\section*{The Kirkwood--Fr\"ohlich equation}

\subsection*{1. Conventions and premises}

SI units. $\epsilon_0$ is the vacuum permittivity; $\epsilon$ and $\epsilon_\infty$ are relative permittivities. $N$ is the number of molecules per volume, $k$ the Boltzmann constant, $T$ the temperature. The dipole vector points from negative to positive charge. $\langle\ldots\rangle_0$ is an equilibrium average without applied field.

\begin{enumerate}
\item The medium is homogeneous and isotropic. Its static response to a weak field is linear, with permittivity $\epsilon$.
\item Each molecule carries a point dipole $\mathbf m_i$ of fixed size $m$ and variable direction. The dipoles are embedded in a continuum of permittivity $\epsilon_\infty$, which represents the induced polarisation and follows every arrangement of the dipoles without delay.
\item Positions and orientations obey classical Boltzmann statistics.
\item A sphere of radius $R$ and volume $V$, holding $n=NV$ molecules, is treated molecule by molecule. Everything outside it is the same medium, treated as a continuum of permittivity $\epsilon$.
\item There is a correlation length $\ell\ll R$. Farther than $\ell$ from a molecule held fixed, the mean response to that molecule is the response of a continuum of permittivity $\epsilon$.
\item An isolated molecule is a small sphere of permittivity $\epsilon_\infty$ with the same dipole $m$ at its centre. Seen from outside in vacuum, its moment is $\mu$.
\end{enumerate}

Goal: a relation between $\epsilon$, $\epsilon_\infty$, $\mu$, $N$, $T$ and the orientational correlation of the molecules.

\subsection*{2. What the dipoles contribute to the polarisation}

Let $\mathbf P_d$ be the mean dipole moment $\sum_i\mathbf m_i$ per volume. The dipoles are sources placed in the continuum $\epsilon_\infty$, so the displacement is
\begin{equation}
\mathbf D=\epsilon_0\epsilon_\infty\mathbf E+\mathbf P_d .
\end{equation}
The static permittivity is defined by $\mathbf D=\epsilon_0\epsilon\mathbf E$. Subtraction gives
\begin{equation}
\mathbf P_d=\epsilon_0(\epsilon-\epsilon_\infty)\mathbf E .
\label{eq:pd}
\end{equation}
Here $\mathbf E$ is the mean macroscopic field in the medium. It remains to compute $\mathbf P_d$ from statistical mechanics.

\subsection*{3. Field in the sphere}

Distant fixed charges produce a uniform field $E$ along $z$ in the medium. Consider a sphere of permittivity $\epsilon_\infty$ with uniform dipole density $P_d$ along $z$, surrounded by the continuum $\epsilon$. With polar angle $\theta$ from $z$, try
\begin{align}
\phi_{\rm in}&=-E_{\rm in}\,r\cos\theta,\\
\phi_{\rm out}&=-E\,r\cos\theta+b\,\frac{R^3}{r^2}\cos\theta .
\end{align}
Both satisfy Laplace's equation, and $\phi_{\rm out}$ has the required form far away. At $r=R$ the potential and the normal displacement are continuous:
\begin{align}
E_{\rm in}+b&=E,\\
\epsilon_\infty E_{\rm in}+\frac{P_d}{\epsilon_0}&=\epsilon\,(E+2b).
\end{align}
Insert $b=E-E_{\rm in}$ in the second line and collect $E_{\rm in}$:
\begin{equation}
E_{\rm in}=\frac{3\epsilon E-P_d/\epsilon_0}{2\epsilon+\epsilon_\infty}.
\label{eq:ein}
\end{equation}

Two cases are needed.

\emph{Dipoles removed.} With $P_d=0$ the field in the sphere is
\begin{equation}
E_c=\frac{3\epsilon}{2\epsilon+\epsilon_\infty}\,E .
\label{eq:ec}
\end{equation}

\emph{Dipoles in equilibrium.} With $P_d$ from \eqref{eq:pd} the numerator of \eqref{eq:ein} becomes $(3\epsilon-\epsilon+\epsilon_\infty)E=(2\epsilon+\epsilon_\infty)E$, so $E_{\rm in}=E$. The sphere then fits into its own medium without disturbing the field, and \eqref{eq:pd} holds in it with the same $E$.

\subsection*{4. Energy of the dipoles in the field}

Which field couples to the dipoles, $E$ or $E_c$? Let $\rho_s$ be the density of the distant fixed charges and $\rho_d$ that of the charges forming the dipoles. Their potentials $\phi_s$ and $\phi_d$ each solve
\begin{equation}
\nabla\cdot(\epsilon_0\epsilon_r\nabla\phi)=-\rho ,
\end{equation}
where $\epsilon_r=\epsilon_\infty$ inside the sphere and $\epsilon_r=\epsilon$ outside. The electrostatic free energy of fixed charges in linear dielectrics at constant temperature is
\begin{equation}
W=\tfrac12\int(\rho_s+\rho_d)(\phi_s+\phi_d)\,dV .
\end{equation}
The two cross terms are equal, since integration by parts gives the symmetric form
\begin{equation}
\int\rho_s\phi_d\,dV=\int\epsilon_0\epsilon_r\nabla\phi_s\cdot\nabla\phi_d\,dV=\int\rho_d\phi_s\,dV .
\end{equation}
The surface terms at infinity vanish because the sources are finite and neutral. Together the cross terms contribute $\int\rho_d\phi_s\,dV$.

A dipole made of charges $\pm q$ a small distance $\mathbf s$ apart, $q\mathbf s=\mathbf m_i$, contributes $q\,\mathbf s\cdot\nabla\phi_s=-\mathbf m_i\cdot\mathbf E_c$. The potential $\phi_s$ belongs to the problem without dipoles, so the field is $E_c$ of \eqref{eq:ec}. With $\mathbf M=\sum_i\mathbf m_i$ over the sphere, the energy of a configuration $X$ is
\begin{equation}
U(X)=U_0(X)-M_zE_c ,
\label{eq:u}
\end{equation}
apart from a constant. $U_0$ contains the short-range forces and the interaction of the dipoles with each other, including the part transmitted by the polarised surroundings. The term in $\rho_s\phi_s$ does not depend on $X$.

\subsection*{5. Linear response}

The mean moment in the field is
\begin{equation}
\langle M_z\rangle=\frac{\int M_z\,e^{-(U_0-M_zE_c)/kT}\,dX}{\int e^{-(U_0-M_zE_c)/kT}\,dX}.
\end{equation}
Keep $V$ fixed and let $E_c$ tend to zero. Differentiating the quotient at $E_c=0$ gives
\begin{equation}
\left.\frac{d\langle M_z\rangle}{dE_c}\right|_{0}=\frac{\langle M_z^2\rangle_0-\langle M_z\rangle_0^2}{kT}.
\end{equation}
$U_0$ is unchanged when all molecules are rotated together about the centre of the sphere, because the sphere and its surroundings are isotropic. Hence $\langle\mathbf M\rangle_0=0$, and the three components have equal mean squares, $\langle M_z^2\rangle_0=\langle M^2\rangle_0/3$. To first order in the field
\begin{equation}
\langle M_z\rangle=\frac{\langle M^2\rangle_0}{3kT}\,E_c .
\label{eq:lin}
\end{equation}

Now set $\langle M_z\rangle=VP_d$, with $P_d$ from \eqref{eq:pd} and $E_c$ from \eqref{eq:ec}:
\begin{equation}
\epsilon_0(\epsilon-\epsilon_\infty)E\,V=\frac{\langle M^2\rangle_0}{3kT}\,\frac{3\epsilon}{2\epsilon+\epsilon_\infty}\,E .
\end{equation}
The field cancels, leaving
\begin{equation}
\frac{(\epsilon-\epsilon_\infty)(2\epsilon+\epsilon_\infty)}{\epsilon}=\frac{\langle M^2\rangle_0}{\epsilon_0kTV}.
\label{eq:fluct}
\end{equation}
The permittivity is now expressed by the spontaneous fluctuations of the moment of a sphere in its own medium.

\subsection*{6. From fluctuations to the correlation factor}

Let $\gamma_{ij}$ be the angle between $\mathbf m_i$ and $\mathbf m_j$. Expanding the square,
\begin{equation}
\langle M^2\rangle_0=m^2\sum_{i=1}^{n}\Bigl(1+\sum_{j\ne i}\langle\cos\gamma_{ij}\rangle_0\Bigr).
\label{eq:double}
\end{equation}
The inner sum runs over the whole sphere. Dipolar correlations decay slowly with distance, so the contribution of distant molecules has to be examined.

\emph{Distant molecules contribute zero.} Hold molecule $i$ fixed, farther than $\ell$ from the surface of the sphere. Let $B$ be the ball of radius $\ell$ around it. Outside $B$ the mean response is that of a continuum $\epsilon$, on both sides of the surface $r=R$. The mean potential $\phi_i$ is therefore harmonic everywhere outside $B$ and can be produced by charges $q_k$ at points $\mathbf r_k$ on the surface of $B$:
\begin{equation}
\phi_i(\mathbf r)=\frac{1}{4\pi\epsilon_0\epsilon}\sum_k\frac{q_k}{|\mathbf r-\mathbf r_k|},\qquad \sum_kq_k=0 .
\end{equation}
The total charge is zero because the molecules are neutral. By \eqref{eq:pd} the mean dipole density outside $B$ is $-\epsilon_0(\epsilon-\epsilon_\infty)\nabla\phi_i$. The summed mean moment of the distant molecules is its integral over the sphere without $B$, which the gradient theorem turns into surface integrals:
\begin{equation}
\sum_{j\notin B}\langle\mathbf m_j\rangle=-\epsilon_0(\epsilon-\epsilon_\infty)\Bigl[\oint_{r=R}\phi_i\,\mathbf n\,dS-\oint_{\partial B}\phi_i\,\mathbf n\,dS\Bigr].
\label{eq:far}
\end{equation}
In both integrals $\mathbf n$ points away from the centre of the respective sphere.

For a sphere of radius $R$ about the origin and a point $\mathbf a$ with $a\le R$, expand
\begin{equation}
\frac{1}{|\mathbf r-\mathbf a|}=\sum_{l=0}^{\infty}\frac{a^l}{R^{l+1}}P_l(\cos\vartheta),
\end{equation}
where $\vartheta$ is the angle between $\mathbf r$ and $\mathbf a$. By symmetry the integral of $\mathbf n/|\mathbf r-\mathbf a|$ points along $\mathbf a$. The projection of $\mathbf n$ on that direction is $P_1(\cos\vartheta)$, so orthogonality leaves the term $l=1$:
\begin{equation}
\oint\frac{\mathbf n\,dS}{|\mathbf r-\mathbf a|}=\frac{4\pi}{3}\,\mathbf a .
\label{eq:lemma}
\end{equation}
The radius has dropped out. The outer integral in \eqref{eq:far} equals $\sum_kq_k\mathbf r_k/(3\epsilon_0\epsilon)$. The inner one equals $\sum_kq_k(\mathbf r_k-\mathbf r_i)/(3\epsilon_0\epsilon)$, which is the same because $\sum_kq_k=0$. The bracket vanishes. Projecting on the direction of $\mathbf m_i$ gives
\begin{equation}
\sum_{j\notin B}\langle\cos\gamma_{ij}\rangle_0=0 .
\end{equation}

\emph{The inner sum is the same for all interior molecules.} What remains is the sum over the ball $B$. In a homogeneous medium it does not depend on $i$, so label the fixed molecule 1 and define
\begin{equation}
g=1+\sum_{j\ne1}\langle\cos\gamma_{1j}\rangle_0 .
\label{eq:g}
\end{equation}
The sum may be taken over $B$ or over any larger concentric ball in the medium, since a shell beyond $\ell$ adds zero by the same argument.

\emph{The surface layer drops out.} Molecules closer than $\ell$ to the surface form the fraction
\begin{equation}
1-\Bigl(1-\frac{\ell}{R}\Bigr)^3\le\frac{3\ell}{R}
\end{equation}
of all molecules. Take their inner sums to be bounded independently of $R$. Their deviation from $g$ then changes the mean over $i$ by an amount that tends to zero as $R/\ell$ grows. In this limit \eqref{eq:double} becomes
\begin{equation}
\langle M^2\rangle_0=NV\,g\,m^2 .
\label{eq:m2}
\end{equation}

\subsection*{7. From the embedded dipole to the gas moment}

By premise 6 the isolated molecule is a sphere of radius $a$ and permittivity $\epsilon_\infty$ in vacuum, with $m$ at its centre. Write
\begin{align}
\phi_{\rm in}&=\frac{\cos\theta}{4\pi\epsilon_0}\Bigl(\frac{m}{\epsilon_\infty r^2}+\frac{c\,r}{a^3}\Bigr),\\
\phi_{\rm out}&=\frac{\cos\theta}{4\pi\epsilon_0}\,\frac{\mu}{r^2}.
\end{align}
The first term is the dipole in the continuum; the second is the reaction of the surface. Continuity of potential and normal displacement at $r=a$ requires
\begin{align}
\frac{m}{\epsilon_\infty}+c&=\mu,\\
2m-\epsilon_\infty c&=2\mu .
\end{align}
Eliminate $c$: $2m-\epsilon_\infty\mu+m=2\mu$. Therefore
\begin{equation}
m=\frac{\epsilon_\infty+2}{3}\,\mu .
\label{eq:mmu}
\end{equation}
The radius $a$ does not enter.

\subsection*{8. Result}

Insert \eqref{eq:m2} and \eqref{eq:mmu} in \eqref{eq:fluct}:
\begin{equation}
\frac{(\epsilon-\epsilon_\infty)(2\epsilon+\epsilon_\infty)}{\epsilon}=\frac{Ng}{\epsilon_0kT}\,\frac{(\epsilon_\infty+2)^2\mu^2}{9}.
\end{equation}
Division by $(\epsilon_\infty+2)^2$ gives the Kirkwood--Fr\"ohlich equation
\begin{equation}
\boxed{\;\frac{(\epsilon-\epsilon_\infty)(2\epsilon+\epsilon_\infty)}{\epsilon(\epsilon_\infty+2)^2}=\frac{Ng\mu^2}{9\epsilon_0kT}\;}
\label{eq:kf}
\end{equation}
with $g$ from \eqref{eq:g}. It holds under premises 1--6, with bounded inner sums in the surface layer and $R/\ell\to\infty$.

\emph{Solution for $\epsilon$.} Define
\begin{equation}
Y=\frac{Ng\mu^2(\epsilon_\infty+2)^2}{9\epsilon_0kT}.
\label{eq:y}
\end{equation}
Then \eqref{eq:kf} reads $2\epsilon^2-(\epsilon_\infty+Y)\epsilon-\epsilon_\infty^2=0$. The product of its roots is negative, so one root is positive:
\begin{equation}
\epsilon=\frac{\epsilon_\infty+Y+\sqrt{(\epsilon_\infty+Y)^2+8\epsilon_\infty^2}}{4}.
\label{eq:root}
\end{equation}

\emph{Sign of the correlation effect.} Written as $Y=2\epsilon-\epsilon_\infty-\epsilon_\infty^2/\epsilon$, the relation has
\begin{equation}
\frac{dY}{d\epsilon}=2+\frac{\epsilon_\infty^2}{\epsilon^2}>0 .
\end{equation}
At fixed $N$, $\mu$, $\epsilon_\infty$ and $T$, a smaller $g$ gives a smaller $\epsilon$. Predominantly antiparallel neighbours make the sum in \eqref{eq:g} negative and lower the permittivity.

\subsection*{9. Correlation factor of antiparallel pairs}

Take a model in which a fraction $p$ of the molecules belongs to pairs. Each paired molecule has one partner; all other orientational correlations are zero. After averaging over all other coordinates, the partners have the orientational energy
\begin{equation}
w(\gamma)=A\cos\gamma,\qquad A>0,
\end{equation}
which is lowest for antiparallel dipoles, $\gamma=\pi$. Put $\kappa=A/kT$ and $x=\cos\gamma$. The solid-angle element is proportional to $dx$, so
\begin{equation}
\langle\cos\gamma\rangle_0=\frac{\int_{-1}^{1}x\,e^{-\kappa x}dx}{\int_{-1}^{1}e^{-\kappa x}dx}.
\end{equation}
The denominator is $Z=2\sinh\kappa/\kappa$, and the quotient is $-d\ln Z/d\kappa$:
\begin{equation}
\langle\cos\gamma\rangle_0=-L(\kappa),\qquad L(\kappa)=\coth\kappa-\frac1\kappa .
\end{equation}
Molecule 1 has a partner with probability $p$, hence
\begin{equation}
g=1-p\,L(\kappa).
\label{eq:gpair}
\end{equation}
For rigidly antiparallel pairs, $\kappa\to\infty$, $L\to1$ and $g=1-p$: each pair has zero total moment, and the unpaired molecules carry the fluctuations.

\subsection*{10. Numerical illustration}

Consider a model liquid patterned on acetonitrile, CH$_3$CN, with antiparallel pairs as in Section 9. Given are the molecular mass 41.05 amu and the temperature 300 K. The other parameters are assumed:
\begin{itemize}
\item mass density 0.8 g/cm$^3$;
\item gas moment $\mu=ed$, with elementary charge $e$ and $d=0.08$ nm;
\item $\epsilon_\infty=2$;
\item paired fraction $p=0.5$ and pair energy $A=0.1$ eV.
\end{itemize}

\emph{Density and moment.} Mass density divided by molecular mass gives $N=11.7$ nm$^{-3}$. From \eqref{eq:mmu} the embedded moment is $m=e\times0.107$ nm.

\emph{Correlation.} The reduced pair energy is $\kappa=3.87$, so $L(\kappa)=0.742$. Equation \eqref{eq:gpair} gives $g=0.629$.

\emph{Permittivity.} Equation \eqref{eq:y} gives $Y=58.8$, and \eqref{eq:root} yields
\begin{equation}
\epsilon=30.5.
\end{equation}
With the same parameters but uncorrelated dipoles, $g=1$, the result is $\epsilon=47.8$. In this model liquid the antiparallel pairs lower the static permittivity by 36 percent.

The permittivity falls as the pair energy $A$ rises, and it falls further the larger the paired fraction $p$. The curves give $\epsilon$ from \eqref{eq:root} for three values of $p$, at fixed $T=300$ K, mass density 0.8 g/cm$^3$, $d=0.08$ nm and $\epsilon_\infty=2$. For weak pairing they all approach the horizontal line, the value for uncorrelated dipoles.

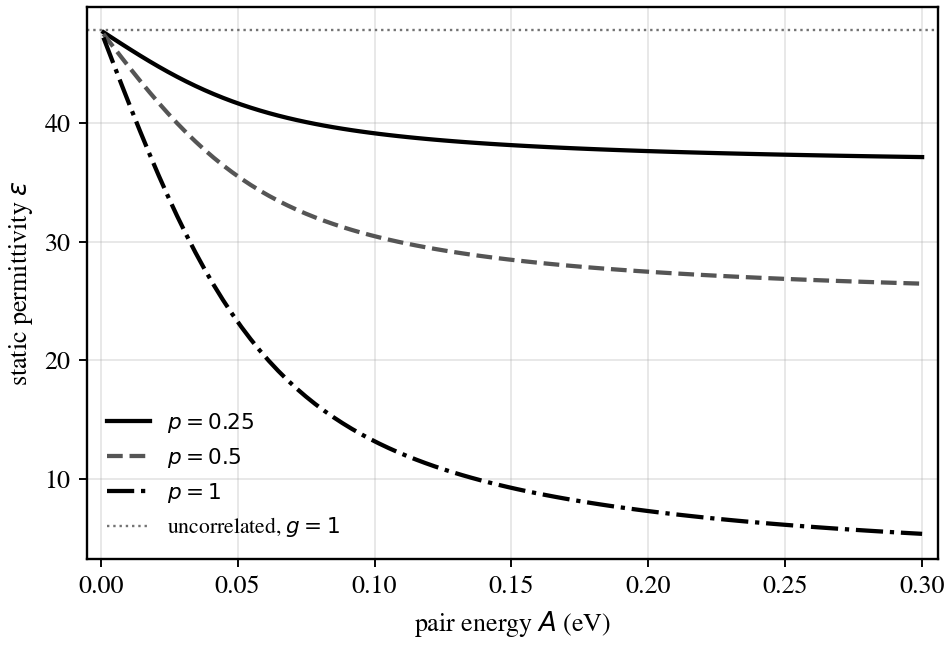

